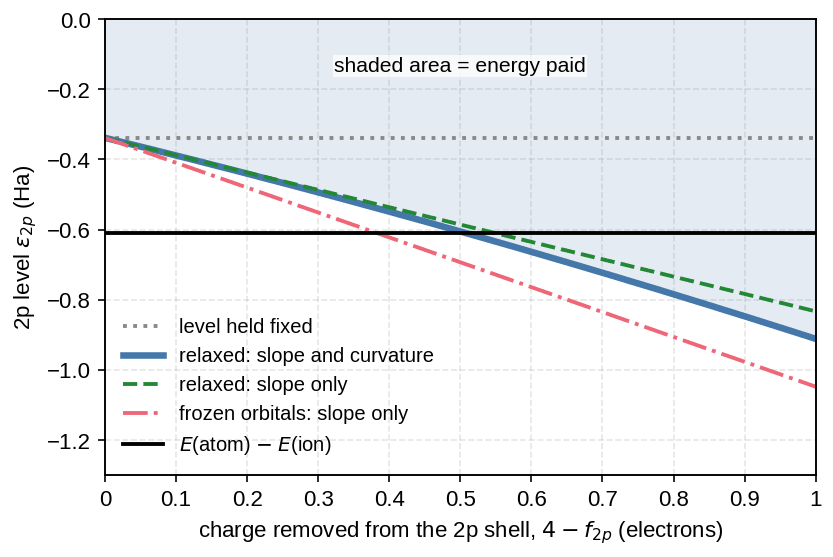

Follow one electron as it leaves an oxygen atom, drawn off in thin slices. Each slice costs the depth of the 2p level at that moment. The level sinks as charge departs, because fewer electrons remain to repel those still there. The whole bill is the shaded area down to the thick blue curve.

The black line gives the same bill as one constant depth, found from the total energies of atom and ion. The blue curve is an extrapolation: its slope and bend were calculated at the neutral atom, on the far left. The next step is to calculate the level on the way out.

**Run 1: stop the electron partway.** Find where blue meets black and read down to the axis. Round to the nearest tenth, subtract from 4, and use the result as the 2p occupation. A straight line's average height is its height at the midpoint, and blue is nearly straight, so this single run should give almost the full removal energy. I expect a level within 0.01 Ha of the black line (1 Ha = 27.2 eV). All orbitals must readjust during the run; the pink line shows how much too fast the level sinks if they are frozen.

**Run 2: let the electron go completely.** The area belonging to the blue curve is 0.612 Ha, while the black line demands 0.610 Ha. So the true level must, on average, lie 0.002 Ha above blue. If the missing piece grows as the cube of the charge removed, its average is a quarter of its final value. Prediction: at the right edge, the new level lies $4\times0.002=0.008$ Ha above the end of the blue curve. A clearly different result would mean that a cubic correction alone is not enough.

Both runs keep the present model, a density-functional oxygen atom made spherical and without net spin. Real oxygen has unpaired spins, so these runs test the extrapolation, not agreement with experiment.